# The Feynman–Kleinert effective classical potential

The quantum partition function of one particle can be written as a classical integral over the time average of its paths. The potential in that integral is bounded from above here by a harmonic trial action whose frequency is optimised at each average position.

## 1. Premises and conventions

A particle of mass $M$ moves on the line with $H=p^2/2M+V(x)$, at temperature $T$, with $\beta=1/k_BT$. The potential is smooth and bounded below, and $V$ and its derivatives are bounded by functions of the form $Ce^{c|x|}$. The partition function is the integral over paths of period $\hbar\beta$ with weight $e^{-A/\hbar}$, where

$$A[x]=\int_0^{\hbar\beta}d\tau\left[\tfrac12M\dot x^2+V(x)\right].$$

Expand each path in Fourier modes:

$$x(\tau)=x_0+\sum_{n\ge1}\left(x_ne^{i\omega_n\tau}+x_n^*e^{-i\omega_n\tau}\right),\qquad \omega_n=\frac{2\pi n}{\hbar\beta}.$$

The centroid $x_0$ is the time average of the path. Orthogonality of the modes gives

$$\frac1\hbar\int_0^{\hbar\beta}d\tau\,\tfrac12M\dot x^2=\beta M\sum_{n\ge1}\omega_n^2|x_n|^2 .\tag{1}$$

The measure is

$$\int\frac{dx_0}{\lambda}\int D'x,\qquad \lambda=\sqrt{\frac{2\pi\hbar^2\beta}{M}},\qquad \int D'x=\prod_{n\ge1}\int\frac{\beta M\omega_n^2}{\pi}\,d\,\mathrm{Re}\,x_n\,d\,\mathrm{Im}\,x_n .$$

Its constants do not depend on $V$, so the free particle fixes them: for $V=0$ each mode integral equals 1, and a length $L$ gives $Z=L/\lambda$.

The effective classical potential is defined by integrating over all modes except the centroid:

$$e^{-\beta V_{\rm eff}(x_0)}=\int D'x\,e^{-A[x]/\hbar},\qquad Z=\int\frac{dx_0}{\lambda}\,e^{-\beta V_{\rm eff}(x_0)} .\tag{2}$$

The second relation applies where its integral converges. The first defines $V_{\rm eff}$ at each $x_0$ in any case, because $V$ is bounded below.

## 2. The local harmonic trial action

For a fixed centroid take

$$A_\Omega[x]=\int_0^{\hbar\beta}d\tau\left[\tfrac12M\dot x^2+\tfrac12M\Omega^2(x-x_0)^2\right].$$

Since $\int_0^{\hbar\beta}(x-x_0)^2d\tau=2\hbar\beta\sum_n|x_n|^2$, equation (1) gives

$$A_\Omega/\hbar=\beta M\sum_{n\ge1}(\omega_n^2+\Omega^2)|x_n|^2 .$$

The Gaussian integrals converge if $\Omega^2>-\omega_1^2$; a negative $\Omega^2$ in this range is allowed. Define $f=\beta\hbar\Omega/2$, so that $\Omega^2/\omega_n^2=f^2/\pi^2n^2$. Euler's product $\sinh f=f\prod_n(1+f^2/\pi^2n^2)$ then gives

$$z_\Omega=\int D'x\,e^{-A_\Omega/\hbar}=\prod_{n\ge1}\frac{\omega_n^2}{\omega_n^2+\Omega^2}=\frac{f}{\sinh f}.\tag{3}$$

For $\Omega^2<0$ one sets $f=i\varphi$ with $0<\varphi<\pi$, and $\sinh f/f$ becomes $\sin\varphi/\varphi$. At $\Omega=0$ all expressions are taken by their limits.

**Width of the fluctuations.** Let $\langle\cdot\rangle$ be the average with the normalised weight $e^{-A_\Omega/\hbar}/z_\Omega$. The real and imaginary parts of $x_n$ are independent Gaussian variables of mean zero, and

$$\langle|x_n|^2\rangle=\frac{1}{\beta M(\omega_n^2+\Omega^2)} .$$

At any fixed $\tau$ the displacement $x(\tau)-x_0$ is a sum of such variables. It is therefore Gaussian, with mean zero and variance

$$a^2=2\sum_{n\ge1}\langle|x_n|^2\rangle=\frac{2}{\beta M}\sum_{n\ge1}\frac1{\omega_n^2+\Omega^2}.\tag{4}$$

The logarithmic derivative of Euler's product is $\coth f-1/f=\sum_n2f/(\pi^2n^2+f^2)$. With it the sum becomes

$$a^2=\frac{f\coth f-1}{\beta M\Omega^2}.\tag{5}$$

**Smeared potential.** The average of $V(x(\tau))$ is independent of $\tau$ and equals

$$V_a(x_0)=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi a^2}}\,e^{-(x-x_0)^2/2a^2}\,V(x).\tag{6}$$

## 3. The upper bound

Write $A=A_\Omega+\hbar X$, with

$$X=\frac1\hbar\int_0^{\hbar\beta}d\tau\left[V(x)-\tfrac12M\Omega^2(x-x_0)^2\right].$$

Equations (2) and (3) give $e^{-\beta V_{\rm eff}}=z_\Omega\langle e^{-X}\rangle$. The exponential lies above its tangent at $m=\langle X\rangle$:

$$e^{-X}\ge e^{-m}\left[1-(X-m)\right].$$

Averaging with the positive weight removes the linear term and leaves $\langle e^{-X}\rangle\ge e^{-\langle X\rangle}$. The exponent is

$$\langle X\rangle=\beta\left[V_a(x_0)-\tfrac12M\Omega^2a^2\right].$$

Taking logarithms and dividing by $-\beta$ reverses the inequality:

$$\boxed{V_{\rm eff}(x_0)\le W(x_0;\Omega)=k_BT\ln\frac{\sinh f}{f}-\tfrac12M\Omega^2a^2+V_a(x_0)}\tag{7}$$

This holds for each $\Omega^2>-\omega_1^2$, and $\Omega$ may be chosen separately at each $x_0$. Where $Z$ is finite, inserting (7) in (2) bounds $Z$ from below and the free energy from above.

For $V=\frac12M\omega^2x^2$ and $\Omega=\omega$ the bound is an equality. The cross term $M\omega^2x_0(x-x_0)$ integrates to zero over $\tau$, so $X$ is constant on all paths with the given centroid.

## 4. The optimal frequency

By (3), $k_BT\ln(\sinh f/f)=k_BT\sum_n\ln(1+\Omega^2/\omega_n^2)$. Its derivative with respect to $\Omega^2$ is, by (4),

$$k_BT\sum_{n\ge1}\frac{1}{\omega_n^2+\Omega^2}=\tfrac12Ma^2 .$$

This cancels the explicit derivative of $-\frac12M\Omega^2a^2$, so

$$\frac{\partial W}{\partial\Omega^2}=\left(\frac{\partial V_a}{\partial a^2}-\tfrac12M\Omega^2\right)\frac{da^2}{d\Omega^2}.\tag{8}$$

Each term of (4) decreases with $\Omega^2$, so $da^2/d\Omega^2<0$ and the bracket must vanish at a stationary point. The Gaussian kernel $G$ in (6) obeys $\partial G/\partial a^2=\frac12\partial^2G/\partial x_0^2$, hence $\partial V_a/\partial a^2=\frac12V_a''$, where primes denote derivatives with respect to $x_0$. The condition is

$$\boxed{M\Omega^2=V_a''(x_0)}\tag{9}$$

Equations (5) and (9) are solved together. The value of $W$ at the minimising solution is the Feynman–Kleinert potential $W_1(x_0)$.

Because $a^2$ and $\Omega^2$ determine each other, $a^2$ can serve as the variable:

$$\frac{\partial W}{\partial a^2}=\tfrac12\left[V_a''(x_0)-M\Omega^2(a^2)\right].\tag{10}$$

Here $M\Omega^2(a^2)$ decreases from $+\infty$ to $-M\omega_1^2$ as $a^2$ grows from 0 to $\infty$.

## 5. The two temperature limits

**High temperature.** Let $\beta\to0$ at fixed $x_0$. For bounded $\Omega^2$, $f\to0$ and (5) expands as

$$a^2=a_{\rm FH}^2\left(1-\frac{f^2}{15}+\dots\right),\qquad a_{\rm FH}^2=\frac{\beta\hbar^2}{12M}.$$

Thus $a^2\to0$ uniformly for bounded $\Omega^2$, and by continuity (9) has a solution with $M\Omega^2\to V''(x_0)$. On this solution

$$\ln\frac{\sinh f}{f}=\frac{f^2}6-\frac{f^4}{180}+\dots,\qquad \tfrac12\beta M\Omega^2a^2=\frac{f^2}6-\frac{f^4}{90}+\dots$$

The first two terms of $W$ therefore add up to $k_BTf^4/180$. The shift of the smearing width contributes $\frac12M\Omega^2(a^2-a_{\rm FH}^2)=-k_BTf^4/90$. Together,

$$W_1(x_0)=V_{a_{\rm FH}}(x_0)-k_BT\frac{f^4}{180}+O(\beta^5).\tag{11}$$

Since $k_BTf^4$ is of order $\beta^3$, $W_1$ tends to the Feynman–Hibbs potential $V_{a_{\rm FH}}$. That potential is also the trial value $W(x_0;0)$ at every temperature, so the minimum over $\Omega$ cannot lie above it.

**Zero temperature.** Let $\beta\to\infty$ at fixed $\Omega>0$. Then $k_BT\ln(\sinh f/f)\to\hbar\Omega/2$, $a^2\to\hbar/(2M\Omega)$ and $\frac12M\Omega^2a^2\to\hbar\Omega/4$. Hence

$$W\to\frac{\hbar\Omega}4+V_a(x_0)=\frac{\hbar^2}{8Ma^2}+V_a(x_0).\tag{12}$$

This is the energy expectation value in the normalised state

$$\psi(x)=(2\pi a^2)^{-1/4}e^{-(x-x_0)^2/4a^2}.$$

Its density has variance $a^2$, and its kinetic energy is $(\hbar^2/2M)\int\psi'^2dx=\hbar^2/8Ma^2$. The convergence is uniform on closed intervals of positive $\Omega$. A strict minimum of (12) in $\Omega$ is therefore the limit of minima of $W$, and its value is the limit of theirs. Minimising also over $x_0$ gives the Rayleigh–Ritz energy of the Gaussian family, an upper bound to the ground-state energy.

## 6. The Morse potential

Let $x$ be the displacement of a diatomic bond from its classical equilibrium length, extended to the whole line, without rotation:

$$V(x)=D\left(1-e^{-\alpha x}\right)^2,\qquad \omega_0=\alpha\sqrt{\frac{2D}{M}}.$$

Here $V\to D$ for $x\to\infty$. The Feynman–Hibbs bound on $V_{\rm eff}$ also tends to $D$, so the centroid integral for $Z$ diverges. The quantity studied is therefore $V_{\rm eff}(x_0)$ itself.

With $\sigma=\alpha^2a^2$ and $u=e^{-\alpha x_0}$, the Gaussian average $\langle e^{-k\alpha(x-x_0)}\rangle=e^{k^2\sigma/2}$ gives

$$V_a=D\left[1-2ue^{\sigma/2}+u^2e^{2\sigma}\right],\qquad V_a''=D\alpha^2\left[4u^2e^{2\sigma}-2ue^{\sigma/2}\right].\tag{13}$$

**Uniqueness at fixed centroid.** The derivative of $V_a''$ with respect to $\sigma$ is $D\alpha^2ue^{\sigma/2}(8ue^{3\sigma/2}-1)$. For $u\ge1/8$ it is positive at all $\sigma>0$. The bracket in (10) then increases from $-\infty$ to $+\infty$, so (9) has one solution, which is the global minimum over $\Omega$.

**Lowest point of the bound.** At fixed $\sigma$, $V_a$ is a quadratic function of $u$ with its minimum at $u=e^{-3\sigma/2}$. Thus

$$x_0^*=\frac{3\sigma}{2\alpha},\qquad V_a(x_0^*)=D(1-e^{-\sigma}),\qquad V_a''(x_0^*)=2D\alpha^2e^{-\sigma}.\tag{14}$$

Condition (9) becomes $\Omega=\omega_0e^{-\sigma/2}$. Inserting this in (5) gives one equation for $\sigma$:

$$\sigma e^{-\sigma}=\frac{k_BT}{2D}\left(f\coth f-1\right),\qquad f=\frac{\hbar\omega_0}{2k_BT}e^{-\sigma/2}.\tag{15}$$

For $0<\sigma<1$ the left side increases with $\sigma$ and the right side decreases, so there is at most one root. At $\sigma=0$ the right side is the larger. Since $f\coth f-1\le f$, at $\sigma=1$ the left side is the larger at every temperature if $\hbar\omega_0/4D<e^{-1/2}$. Under this condition the root exists.

Let $w(\sigma)$ be $W$ minimised over $x_0$ at fixed $\sigma$. By (10) and (14), $w$ increases where $2D\alpha^2e^{-\sigma}>M\Omega^2(a^2)$. Because $a^2$ decreases with $\Omega^2$, this is where the left side of (15) exceeds the right. The root thus minimises $W$ over all centroids and all widths with $\sigma<1$. There $u>e^{-3/2}>1/8$, so it is also the global optimum over $\Omega$ at $x_0^*$. Using $\frac12M\Omega^2a^2=D\sigma e^{-\sigma}$ in (7),

$$W_1(x_0^*)=k_BT\ln\frac{\sinh f}{f}+D\left[1-(1+\sigma)e^{-\sigma}\right].\tag{16}$$

At $T=0$, (15) reduces to $\sigma e^{-\sigma/2}=\hbar\omega_0/4D$. Then $\hbar\Omega/4=D\sigma e^{-\sigma}$, and (12) gives

$$E_{\rm RR}=D\left[1-(1-\sigma)e^{-\sigma}\right].\tag{17}$$

For comparison, let $\Lambda=\sqrt{2MD}/(\hbar\alpha)>1/2$ and take the nodeless, normalisable function

$$\psi_0=\exp\left[-\Lambda e^{-\alpha x}-(\Lambda-\tfrac12)\alpha x\right].$$

Differentiating twice gives

$$\psi_0''=\alpha^2\left[\Lambda^2e^{-2\alpha x}-2\Lambda^2e^{-\alpha x}+(\Lambda-\tfrac12)^2\right]\psi_0 .$$

Hence $H\psi_0=E_0\psi_0$, with the ground-state energy

$$E_0=\frac{\hbar^2\alpha^2}{2M}\left(\Lambda-\tfrac14\right)=\frac{\hbar\omega_0}2-\frac{(\hbar\omega_0)^2}{16D}.\tag{18}$$

## 7. Numerical illustration: a Morse model with the mass of HF

The atomic masses 1.008 amu for H and 18.998 amu for F give the reduced mass $M=m_{\rm H}m_{\rm F}/(m_{\rm H}+m_{\rm F})$ = 0.9572 amu. The depth $D$ = 6 eV and the range parameter $\alpha$ = 2.2 Å⁻¹ are assumed, so the energies below belong to this model. They give $\hbar\omega_0$ = 503.6 meV and $\hbar\omega_0/4D$ = 0.0210, which satisfies the condition for a root of (15).

The table lists the solution of (15), the value (16), and the minimum of the Feynman–Hibbs potential, $D(1-e^{-\alpha^2a_{\rm FH}^2})$, from (14).

| $T$ / K | $a$ / pm | $x_0^*$ / pm | $\hbar\Omega$ / meV | $W_1(x_0^*)$ / meV | Feynman–Hibbs minimum / meV |
|---|---|---|---|---|---|
| 0 | 6.62 | 1.45 | 498.3 | 250.5 | 6000.0 (limit) |
| 300 | 6.26 | 1.29 | 498.9 | 174.0 | 395.2 |
| 1000 | 5.37 | 0.953 | 500.1 | 98.8 | 121.4 |
| 3000 | 3.64 | 0.438 | 502.0 | 39.5 | 40.7 |

At $T=0$ the entry for $W_1$ is $E_{\rm RR}$. It lies 1.32 meV above the ground-state energy $E_0$ = 249.2 meV from (18), as the variational theorem requires. The Feynman–Hibbs minimum tends to $D$ instead, because $a_{\rm FH}^2$ grows as $1/T$.

The two bounds nearly coincide at 3000 K and separate steadily on cooling. The figure shows $W_1(x_0^*)$ and the Feynman–Hibbs minimum against temperature on logarithmic axes, for the HF reduced mass with $D$ = 6 eV and $\alpha$ = 2.2 Å⁻¹ held fixed. Towards low temperature the first levels off just below $E_{\rm RR}$, while the second climbs past it towards $D$.

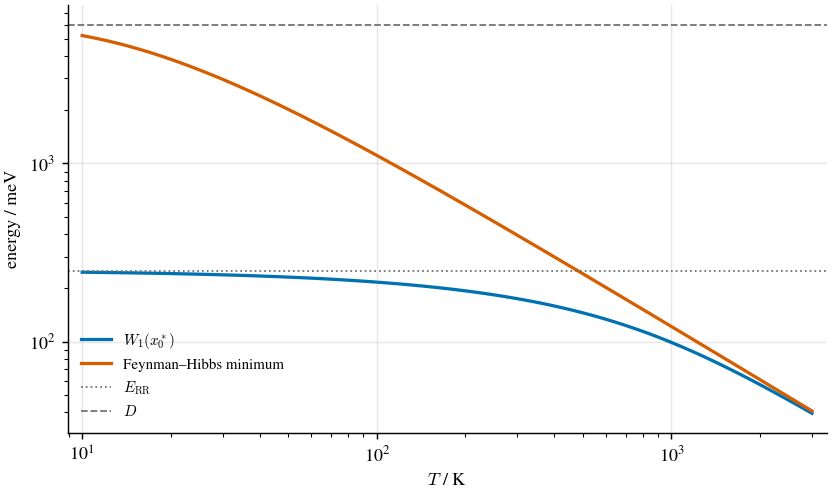

At 3000 K the Feynman–Hibbs minimum exceeds $W_1(x_0^*)$ by 1.20 meV, and at 300 K by 221.2 meV. At 3000 K the model's effective classical potential at $x_0^*$ is therefore at most 39.5 meV above the bottom of the Morse well.